Dear Clara,

The weight of your floating-gate mirror follows from a charge balance and a diffusion current, and so does its drift with temperature. I derive both below, starting with the premises.

\section*{Circuit, conventions and premises}

Two n-channel floating-gate cells, ``in'' and ``out'', share one control gate at voltage $V_G$. Sources and bodies are grounded. The drain of the input cell is tied to the control gate, and a current $I_{\rm in}$ is forced into that node. No current flows through the gate dielectrics, so all of $I_{\rm in}$ passes through the input cell. The output cell draws $I_{\rm out}$ at its own drain, and the weight is $w=I_{\rm out}/I_{\rm in}$. The elementary charge is $q>0$, $k$ is Boltzmann's constant, and both cells are at temperature $T$. Drain currents count as positive when they flow into the drain.

The premises are these.
\begin{enumerate}
\item The cells are matched: they differ only in the charge $Q$ stored on the floating gate.
\item The floating gate couples to the control gate through a capacitance $C_c$ and to the channel surface through $C_s$. Its coupling to source and drain is zero. The two gates are of the same material, and the dielectrics hold no charge.
\item The cells are in subthreshold: mobile electrons are left out of the charge balance and obey Boltzmann statistics. Over the range of surface potential $\psi$ in use, the depletion charge is linear in $\psi$, with slope set by a capacitance $C_d$.
\item The channel is long, so that $\psi$ is uniform along it, and no electrons are generated or lost in it.
\item Both cells are saturated: the limit $qV_D/kT\to\infty$ is taken for each drain voltage $V_D$.
\end{enumerate}

\section*{From control gate to surface potential}

Let $V_F$ be the floating-gate voltage and $Q_\ell$ the charge on its lower face. The total charge on the floating gate is the sum over its two faces:
\begin{equation}
Q=C_c(V_F-V_G)+Q_\ell .
\end{equation}
The lower face and the semiconductor form a capacitor, with a contact potential $V_0$ between them. The charge $Q_\ell$ is balanced by the depletion charge, which is linear in $\psi$ with an intercept $Q_0$:
\begin{equation}
Q_\ell=C_s(V_F-V_0-\psi)=Q_0+C_d\psi .
\end{equation}
The second equality gives $V_F=V_0+\psi+(Q_0+C_d\psi)/C_s$. The first balance gives $V_G=V_F+(Q_\ell-Q)/C_c$. Inserting $V_F$ and $Q_\ell$ and collecting the terms in $\psi$, we get
\begin{equation}
V_G=V_0+Q_0\left(\frac1{C_s}+\frac1{C_c}\right)+n\psi-\frac{Q}{C_c},
\qquad
n=1+\frac{C_d}{C_s}+\frac{C_d}{C_c}.
\end{equation}
The slope factor $n$ is therefore referred to the control gate, and it is the same for both cells.

Now choose a reference surface potential $\psi_T$ inside the linear range, the same for both cells. Define the threshold $V_T$ of a cell as the control-gate voltage at which $\psi=\psi_T$. Setting $\psi=\psi_T$ in the last equation gives $V_T$, and subtracting the two expressions gives
\begin{equation}
\psi=\psi_T+\frac{V_G-V_T}{n}.
\end{equation}
The terms in $V_0$, $Q_0$ and $\psi_T$ are common to the two cells, so they cancel in the threshold difference:
\begin{equation}
\Delta\equiv V_{T,\rm in}-V_{T,\rm out}=\frac{Q_{\rm out}-Q_{\rm in}}{C_c}.
\end{equation}
Each threshold may move with temperature through those common terms. The difference stays fixed as long as the stored charges and $C_c$ do.

\section*{From surface potential to current}

Let $N(x)$ be the electron density per unit area at distance $x$ from the source, in a channel of length $L$ and width $W$. Since $\psi$ is uniform, there is no field along the channel and the current is purely diffusive. With diffusion constant $D$,
\begin{equation}
I=-qWD\,\frac{dN}{dx}.
\end{equation}
No electrons are generated or lost, so $I$ does not depend on $x$. Integration from $0$ to $L$ gives $I=qWD\,[N(0)-N(L)]/L$. Each end of the channel is in equilibrium with its contact. With a prefactor $N_0(T)$ taken as independent of $\psi$, Boltzmann statistics give
\begin{equation}
N(0)=N_0\,e^{q\psi/kT},\qquad N(L)=N_0\,e^{q(\psi-V_D)/kT}.
\end{equation}
Hence
\begin{equation}
I=\frac{qWDN_0}{L}\,e^{q\psi/kT}\left(1-e^{-qV_D/kT}\right).
\end{equation}
In saturation the bracket becomes 1. Inserting $\psi$ from the previous section gives
\begin{equation}
I=I_T(T)\,\exp\!\left[\frac{q(V_G-V_T)}{nkT}\right],
\qquad
I_T=\frac{qWDN_0}{L}\,e^{q\psi_T/kT}.
\end{equation}
Matching makes $I_T$ the same for both cells at any given temperature.

\section*{The weight}

The current of the input cell rises strictly with $V_G$, so the forced current fixes one control-gate voltage:
\begin{equation}
V_G=V_{T,\rm in}+\frac{nkT}{q}\ln\frac{I_{\rm in}}{I_T}.
\end{equation}
The output cell sees the same $V_G$. Its current is
\begin{equation}
I_{\rm out}=I_T\exp\!\left[\frac{q(V_{T,\rm in}-V_{T,\rm out})}{nkT}+\ln\frac{I_{\rm in}}{I_T}\right]
=I_{\rm in}\exp\!\left[\frac{q\Delta}{nkT}\right].
\end{equation}
The factor $I_T$ has cancelled, together with its temperature dependence, and we are left with
\begin{equation}
w=\frac{I_{\rm out}}{I_{\rm in}}=\exp\!\left[\frac{q(V_{T,\rm in}-V_{T,\rm out})}{nkT}\right].
\end{equation}
The right-hand side does not contain $I_{\rm in}$: within the premises, the mirror multiplies its input by a stored constant. A weight above 1 requires $Q_{\rm out}>Q_{\rm in}$, which means fewer stored electrons on the output cell.

\section*{The temperature law}

Take the logarithm, $\ln w=q\Delta/(nkT)$, and differentiate, letting $\Delta$ and $n$ vary for the moment:
\begin{equation}
\frac{d\ln w}{dT}=\frac{q}{nkT}\frac{d\Delta}{dT}-\ln w\left(\frac1n\frac{dn}{dT}+\frac1T\right).
\end{equation}
At fixed threshold difference and fixed slope factor, two of the three terms vanish:
\begin{equation}
\frac{d\ln w}{dT}=-\frac{\ln w}{T}.
\end{equation}
Equivalently, $d(T\ln w)/dT=0$. The product $T\ln w$ therefore has the same value at two temperatures $T_1$ and $T_2$, and the weights there obey
\begin{equation}
w(T_2)=w(T_1)^{T_1/T_2}.
\end{equation}
Cooling thus raises a weight above 1, lowers a weight below 1 and leaves a weight of 1 unchanged.

Two consequences matter for your array. First, for two output cells $a$ and $b$ on the same control gate, the ratio $w_a/w_b$ is also raised to the power $T_1/T_2$. A common gain factor after the mirror leaves this ratio unchanged, so it cannot restore two unequal weights. Restoring each weight at $T_2$ requires its threshold difference to be scaled to $\Delta\,T_2/T_1$.

Second, the slope at $T_1$ should not be extended as a straight line over a large step. The straight line predicts $\ln w(T_1)\,(2-T_2/T_1)$ for the logarithm at $T_2$. The integrated law exceeds this by
\begin{equation}
\ln w(T_1)\left[\frac{T_1}{T_2}-2+\frac{T_2}{T_1}\right]
=\ln w(T_1)\,\frac{(T_1-T_2)^2}{T_1T_2},
\end{equation}
which is positive for a weight above 1. The straight line then gives too small a weight.

\section*{Your mirror, cooled}

Let the gain be set to $w=5$ at $T_1=300$~K, and let the mirror then be cooled to $T_2=250$~K with its stored charges unchanged. For this model pair I assume a slope factor $n=1.5$ at both temperatures. The threshold difference that stores the gain is
\begin{equation}
\Delta=\frac{nkT_1}{q}\ln w(T_1)=62.4~\mathrm{mV}.
\end{equation}
At $T_1$ the logarithm of the weight changes by $-0.536$ per cent of unity per kelvin of warming, so it grows on cooling. Over the full step the integrated law gives
\begin{equation}
w(T_2)=5^{\,300/250}=6.90,
\end{equation}
a rise of 38.0 per cent. The straight-line estimate would have given 6.54. To bring the gain back to 5 at 250~K, the threshold difference must be reprogrammed to 52.0~mV, a reduction of 10.4~mV. The assumed $n$ enters these voltages but drops out of the cooled gain, which depends on the initial gain and the temperature ratio alone.

The extension of the slope at $T_1$ as a straight line is plotted here against the integrated law, as $\ln w$ over temperature, for a gain set to 5 at 300 K and with the threshold difference and $n$ held fixed. The two curves touch at $T_1$ and separate on either side, with the straight line below. The vertical line marks your cooled mirror at 250 K, and further cooling widens the gap.

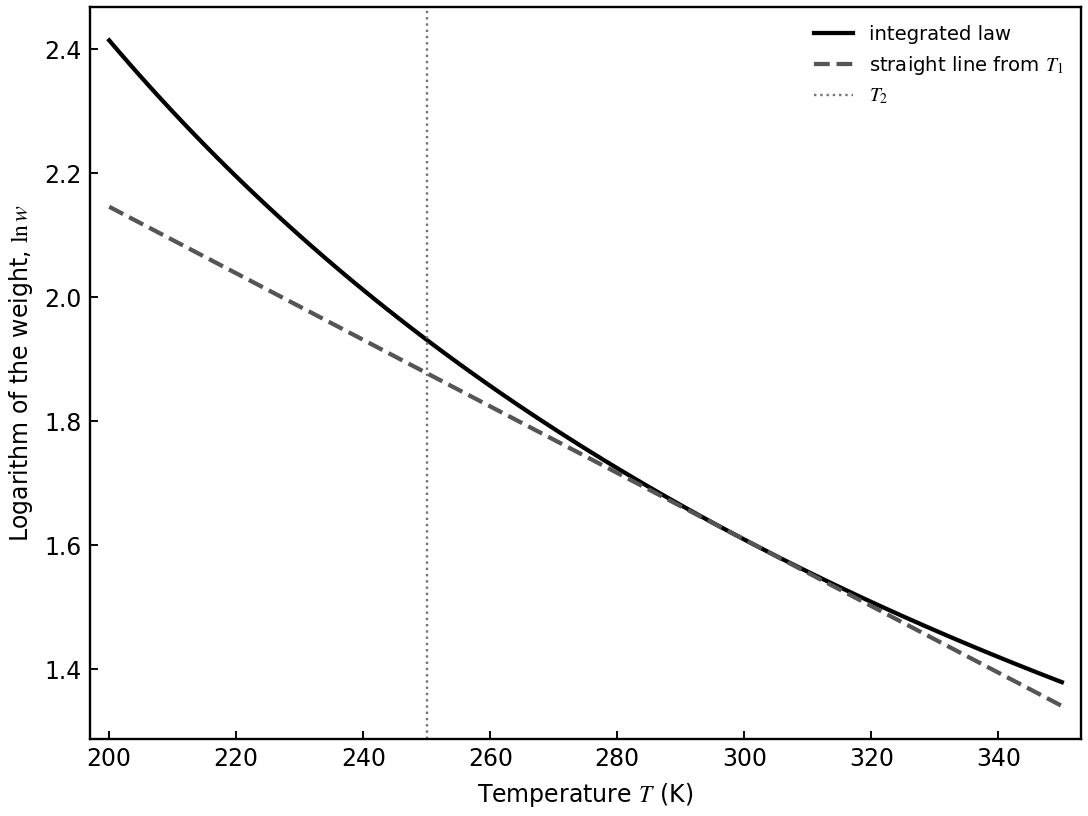

Yours,

Henrik